# Does film thickness affect the time to breakdown?

**Student:** A silicon target in Ar/N₂ carries a silicon nitride film. You say the film breaks down after

$$t_0=\frac{\varepsilon_r\varepsilon_0E_b}{J}$$

whatever its thickness. A thicker film needs a higher voltage to break down. Why doesn't it take longer to charge?

**Lecturer:** Start with the charge. Take a uniform film of fixed thickness $d$, without leakage, on silicon treated as an equipotential. Count the field $E$ as positive from the plasma towards the silicon. Let $J$ be the net current density that charges the surface: arriving ions and emitted electrons both count as positive, arriving electrons as negative. I set the sheath's own contribution to the film field to zero, so the surface charge density is $q=\varepsilon_r\varepsilon_0E$, and

$$\varepsilon_r\varepsilon_0\frac{dE}{dt}=J .$$

With $E=0$ at the start and constant $J$, the field reaches the breakdown field $E_b$ at $t_0$. A thicker film does need more voltage, $E_bd$, but its capacitance per area, $\varepsilon_r\varepsilon_0/d$, is smaller by the same factor. The thickness cancels in the charge.

**Student:** It cancels in the charge. You also held $J$ constant, and that is a separate claim.

**Lecturer:** It is, and it enters at the integration over time. A supply that regulates the current makes it true: the supply voltage then rises by $Ed$ to keep the discharge voltage unchanged. Now let the supply hold the voltage instead, with magnitude $V_0$. The positive surface charge lifts the surface potential from $-V_0$ to $-V_0+Ed$, so the discharge is left with

$$V=V_0-Ed .$$

**Student:** So the current falls while the film charges, and thickness comes back in.

**Lecturer:** Yes, if the current increases with voltage. Assume that the discharge follows its steady characteristic $J(V)$ at each instant. Write $J_0=J(V_0)$ and define the slope

$$n=\frac{V_0}{J_0}\left.\frac{dJ}{dV}\right|_{V_0}.$$

From here on, $t_0$ is evaluated with $J=J_0$. To first order in the film voltage,

$$\frac{1}{J(V_0-Ed)}\approx\frac{1}{J_0}\left(1+n\frac{Ed}{V_0}\right).$$

The breakdown time is the integral of $\varepsilon_r\varepsilon_0\,dE/J$ from zero to $E_b$:

$$t_b\approx\frac{\varepsilon_r\varepsilon_0}{J_0}\int_0^{E_b}\left(1+n\frac{Ed}{V_0}\right)dE
=t_0\left(1+\frac{n}{2}\,\frac{E_bd}{V_0}\right).$$

**Student:** Why the half? At breakdown the film takes the whole voltage $E_bd$.

**Lecturer:** At breakdown, yes. The film voltage grows from zero, and its average over the field interval is $E_bd/2$. The extra time can also be written as

$$\Delta t=\frac{n}{J_0V_0}\left(\frac{1}{2}\varepsilon_r\varepsilon_0E_b^2d\right).$$

The bracket is the energy per area stored in the film at breakdown, and $J_0V_0$ is the initial power per area from the supply. The first correction is $n$ times their ratio.

**Student:** Put numbers in. The current density is 8 mA/cm².

**Lecturer:** I take that as the initial value $J_0$. The rest is a model: assumed $\varepsilon_r=7$, assumed $E_b=0.5$ V/nm, an assumed supply voltage of 400 V, an assumed slope $n=5$ and an assumed thickness of 20 nm. Then

- the constant-current time is $t_0=387$ µs;
- the film voltage at breakdown is $E_bd=10$ V;
- the first correction is $\Delta t=24.2$ µs, or 6.25 % of $t_0$.

**Student:** You cut the expansion after one term. How do I know the next one doesn't spoil it?

**Lecturer:** Choose a characteristic that can be integrated in full, $J=J_0(V/V_0)^n$ with constant $n>1$. Put $u=E_bd/V_0<1$. Then

$$\frac{t_b}{t_0}=\frac{1}{u}\int_0^u\frac{dx}{(1-x)^n}
=\frac{(1-u)^{1-n}-1}{(n-1)u}
=1+\frac{n}{2}u+\frac{n(n+1)}{6}u^2+\cdots$$

The second correction divided by the first is $(n+1)u/3$, which is 0.0500 for the 20 nm film. The full integral gives $t_b=413$ µs. Adding two more assumed thicknesses shows how the result depends on $d$:

| $d$ (nm) | $E_bd$ (V) | First correction (% of $t_0$) | Full increase (% of $t_0$) |
|---:|---:|---:|---:|
| 5 | 2.50 | 1.56 | 1.58 |
| 20 | 10 | 6.25 | 6.58 |
| 80 | 40 | 25 | 31.0 |

All the series terms are positive, so in this power-law model the first correction underestimates the increase.

The plot below shows the breakdown time against thickness for this model, with $J_0=8$ mA/cm², $\varepsilon_r=7$, $E_b=0.5$ V/nm, $V_0=400$ V and $n=5$ held fixed. For thin films the full integral and the first correction nearly coincide, close to the constant-current time $t_0$. As $d$ grows, the full result bends upwards, away from the straight line of the first correction.

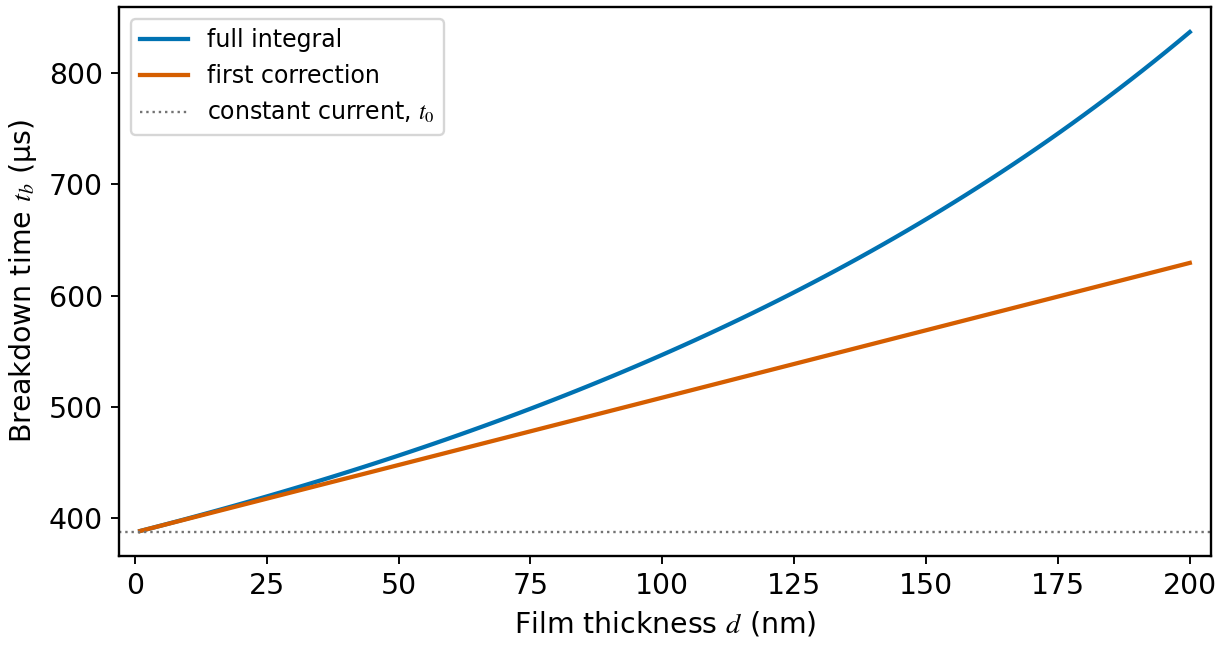

**Student:** Then a thick enough film should never break down.

**Lecturer:** In this model, that follows. The discharge voltage falls towards zero as $Ed$ approaches $V_0$, so the film field cannot exceed $V_0/d$. For $d>V_0/E_b$ that ceiling lies below $E_b$. At $d=V_0/E_b$ the integral diverges for $n>1$, so $E_b$ is not reached in a finite time either. With the assumed values this thickness is 800 nm.

**Student:** Suppose my 8 mA/cm² is an average over the pulse instead of the initial value. Do I still add the correction?

**Lecturer:** If the average runs from the start to breakdown, no. Integrating the charge equation gives

$$\varepsilon_r\varepsilon_0E_b=\int_0^{t_b}J\,dt=\bar J\,t_b ,$$

so $t_b=\varepsilon_r\varepsilon_0E_b/\bar J$ already contains the falling current. For the 20 nm film with an initial 8 mA/cm², the model's average is $\bar J=7.51$ mA/cm². Correcting a time calculated from $\bar J$ would count the same effect twice.

**Student:** Then may I lengthen my pulses by $\Delta t$?

**Lecturer:** You don't need the correction to set a safe on-time within these premises. If $J$ does not increase as $V$ falls, then $J\le J_0$ throughout the pulse, and

$$\varepsilon_r\varepsilon_0E(t)\le J_0t .$$

An on-time shorter than $t_0$, calculated with the initial current density, therefore keeps $E$ below $E_b$ for every thickness. Using $\Delta t$ as extra on-time would make the limit depend on $d$, $V_0$ and $n$.

**Student:** And the next pulse gets the same allowance?

**Lecturer:** It does if the reverse phase has returned the surface charge to zero. If a positive charge density $q_r$ remains, the bound becomes

$$\varepsilon_r\varepsilon_0E(t)\le q_r+J_0t ,$$

and an on-time shorter than $t_0-q_r/J_0$ is safe. Full discharge in each reverse phase sets $q_r=0$ and restores the limit $t_0$.